Raising the drain voltage: how hot-carrier damage and lifetime respond

The question

A model transistor is stressed at a drain voltage V = 5 V. Hot carriers break bonds at its oxide interface, and each broken bond leaves one trap. The bonds differ in energy. After 1000 s of stress a certain fraction F of them is broken, and the lifetime t_c is the time at which F reaches F_c = 0.1. What happens to F and to t_c if the voltage is raised to 5.5 V? What happens if it is lowered to 4.5 V, if the bonds become stronger, if their energies spread more widely, or if the attempt rate doubles? In each case the sign and size are first reasoned out, then calculated.

The model

Each bond breaks independently and irreversibly under constant stress. A bond of energy E breaks at the rate

k(E) = k₀ exp(−E/η).

The energy η describes the stress: a bond that is stronger by η breaks e times more slowly. At 5 V, η = 0.04 eV. The model assumes that η is proportional to V and that the voltage changes nothing else.

The bond energies follow a logistic distribution with centre E_m and scale s. The fraction of bonds with energy below E is

G(E) = 1/[1 + exp((E_m − E)/s)].

The assumed parameters are E_m = 2.5 eV, s = 0.4 eV and k₀ = 10¹² s⁻¹. The distribution has a tail below E = 0, which holds a share 0.0019 of the bonds. The same rate law is applied there.

From single bonds to the broken fraction

A bond of energy E is broken by time t with probability 1 − exp(−k(E)t). Define the edge energy

E*(t) = η ln(k₀t).

Then k(E)t = exp((E* − E)/η). Bonds several η below the edge are almost certainly broken, and bonds several η above it are almost certainly intact. The edge climbs by η each time t grows by a factor e.

The full broken fraction is the average of the breaking probability over the distribution. Integration by parts, with E = E* + ηz, gives

F_full(t) = ∫ G(E* + ηz) w(z) dz, w(z) = exp(−z − exp(−z)),

where z runs from −∞ to ∞ and w has unit area. G changes over energies of order s. For s much larger than η, the displacement ηz therefore drops out at leading order, and F_full becomes F = G(E*):

F(t) = 1/[1 + (t/τ)^(−η/s)], τ = exp(E_m/η)/k₀.

While (t/τ)^(η/s) is much smaller than 1, F grows as t^(η/s). This is sublinear because η is smaller than s. At t = τ half the bonds are broken, and at long times F tends to 1. The local slope on a log-log plot follows by differentiation:

d ln F/d ln t = (η/s)(1 − F).

Two forms for predicting a response

Dividing the broken fraction by the intact fraction gives the odds F/(1 − F). Their logarithm is simple:

ln[F/(1 − F)] = (η ln(k₀t) − E_m)/s.   (A)

This answers questions at fixed time. For questions at fixed damage, set F = F_c and solve for t:

t_c = exp(E_c/η)/k₀, E_c = E_m + s ln[F_c/(1 − F_c)].   (B)

E_c is the energy that the edge must reach to break the fraction F_c.

The starting point

At 1000 s the logarithm ln(k₀t) is 34.5, so the edge stands at 1.38 eV. This lies below E_m. The exponent η/s is 0.100, and τ is 1.39 × 10¹⁵ s. The result is F = 0.0575, with a local slope of 0.0942. The lifetime edge is E_c = 1.62 eV, which gives t_c = 3.99 × 10⁵ s.

Change 1: raise the voltage to 5.5 V

Reasoning. η rises by one tenth, to 0.0440 eV. At a fixed time the edge is η multiplied by a fixed logarithm, so it also rises by one tenth. It passes more bonds, and F increases. The edge moves by 0.138 eV, which is a fraction 0.345 of s. By (A), that fraction is the increase in the log odds.

For the lifetime, the edge has to reach the same E_c, but ln(k₀t_c) = E_c/η is now divided by 1 + 1/10. It falls by one eleventh of its original value 40.5. The lifetime must therefore fall by a factor exp(3.68).

Calculation. F rises from 0.0575 to 0.0794, a factor of 1.38. The lifetime falls to 1.00 × 10⁴ s, shorter by a factor of 39.8.

There is a trap in the power-law form. Suppose the exponent is raised to η/s = 0.110 while τ keeps its old value. Since t/τ is below 1, the larger exponent then lowers F, to 0.0441. The sign is wrong because τ also depends on η: it drops to 4.74 × 10¹² s. Form (A) contains both effects at once.

Change 2: lower the voltage to 4.5 V

Reasoning. The edge drops by as much as it rose in change 1, so the log odds fall by the amount by which they rose before. The lifetime does not respond so evenly, because it contains 1/η. Dividing by 1 − 1/10 raises ln(k₀t_c) by one ninth, whereas the opposite step lowered it by one eleventh. The gain factor in lifetime must exceed the loss factor of change 1.

Calculation. F falls to 0.0414. The lifetime grows to 3.60 × 10⁷ s, longer by a factor of 90.3, compared with the loss factor of 39.8 for the upward step.

The plot below shows the sharp-edge F(t) at the three voltages, with E_m = 2.5 eV, s = 0.4 eV and k₀ = 10¹² s⁻¹ held fixed. The vertical line at 1000 s meets the curves at the three values of F, and the horizontal line at F_c meets them at the three lifetimes. On the logarithmic time axis, the lifetime at 4.5 V lies farther from the one at 5 V than the lifetime at 5.5 V does.

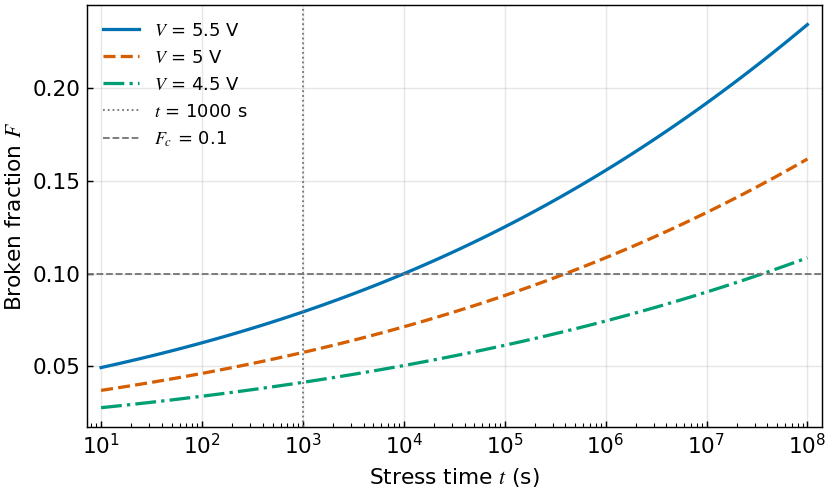

Change 3: strengthen all bonds by 0.1 eV

The voltage is again 5 V, and E_m rises while s stays fixed.

Reasoning. The whole distribution slides upward, but the edge at 1000 s stays where it was. Fewer bonds lie below it, so F decreases. By (A), the odds are multiplied by exp(−ΔE/s), where ΔE is the increase in E_m. At fixed damage the edge must climb the extra ΔE, and each η of climb costs a factor e in time. The lifetime is therefore multiplied by exp(ΔE/η), whatever the values of s and F_c.

Calculation. The odds are multiplied by 0.779, and F falls to 0.0454. The lifetime is multiplied by 12.2 and becomes 4.86 × 10⁶ s. The same energy shift is measured against s in the damage and against the smaller η in the lifetime. This is why a moderate change in F accompanies a large change in t_c.

Change 4: widen the distribution to s = 0.44 eV

Reasoning. The exponent η/s becomes smaller, which might suggest less damage. But the centre E_m and the time τ stay fixed, and the edge is still below the centre. A wider distribution places more bonds in that lower region, so F increases even though its early growth exponent decreases. In (A), the negative log odds are divided by a larger s and move towards zero. Beyond t = τ the log odds are positive, and the same widening lowers F. The two curves cross at τ, where both equal 1/2.

For the lifetime, (B) gives the factor [F_c/(1 − F_c)]^(Δs/η), where Δs is the increase in s. Here Δs equals η, so the factor is simply the odds at the failure criterion, F_c/(1 − F_c) = 1/9.

Calculation. The exponent falls from 0.100 to 0.0909, while F at 1000 s rises to 0.0730. The lifetime falls to 4.43 × 10⁴ s, shorter by a factor of 9.

Change 5: double the attempt rate k₀

Reasoning. k₀ and t enter F only through their product. Doubling k₀ makes the same history run twice as fast. The lifetime is halved, and F at a fixed time takes the value it would have had at twice that time. By (A), the odds are multiplied by 2^(η/s), which is close to 1 for a small exponent.

Calculation. The odds are multiplied by 1.07, and F rises to 0.0614. The lifetime is 2.00 × 10⁵ s.

The responses side by side

Change | F at 1000 s | t_c in s | t_c relative to start
None | 0.0575 | 3.99 × 10⁵ | 1
V = 5.5 V | 0.0794 | 1.00 × 10⁴ | 0.0251
V = 4.5 V | 0.0414 | 3.60 × 10⁷ | 90.3
E_m higher by 0.1 eV | 0.0454 | 4.86 × 10⁶ | 12.2
s = 0.44 eV | 0.0730 | 4.43 × 10⁴ | 0.111
k₀ doubled | 0.0614 | 2.00 × 10⁵ | 0.500

Do the predictions survive a soft edge?

The results above treat the edge as sharp. The full integral shows what its finite width does. The weight w(z) has the mean γ = 0.577, Euler's constant. Expanding G to first order in η/s therefore replaces E* by E* + γη. Since E* = η ln(k₀t), this is the same as replacing t by e^γ t:

F_full(t) ≈ F(e^γ t).

At this order every lifetime is multiplied by e^(−γ) = 0.561. The factor contains none of the parameters that were changed, so it cancels from the lifetime ratios in the table.

The integral can be evaluated at the shortened times e^(−γ)t_c to test this. It gives a broken fraction of 0.1006 at the starting point, 0.1007 at 5.5 V, 0.1005 at 4.5 V and 0.1005 for the wider distribution. The target is 0.1 in each case. At the fixed time of 1000 s, the full integral gives F_full = 0.0612 at 5 V and 0.0848 at 5.5 V. Their ratio is 1.39, compared with 1.38 from the sharp edge. The predicted sign and size of the voltage response are thus retained, while the absolute lifetimes carry the common factor e^(−γ).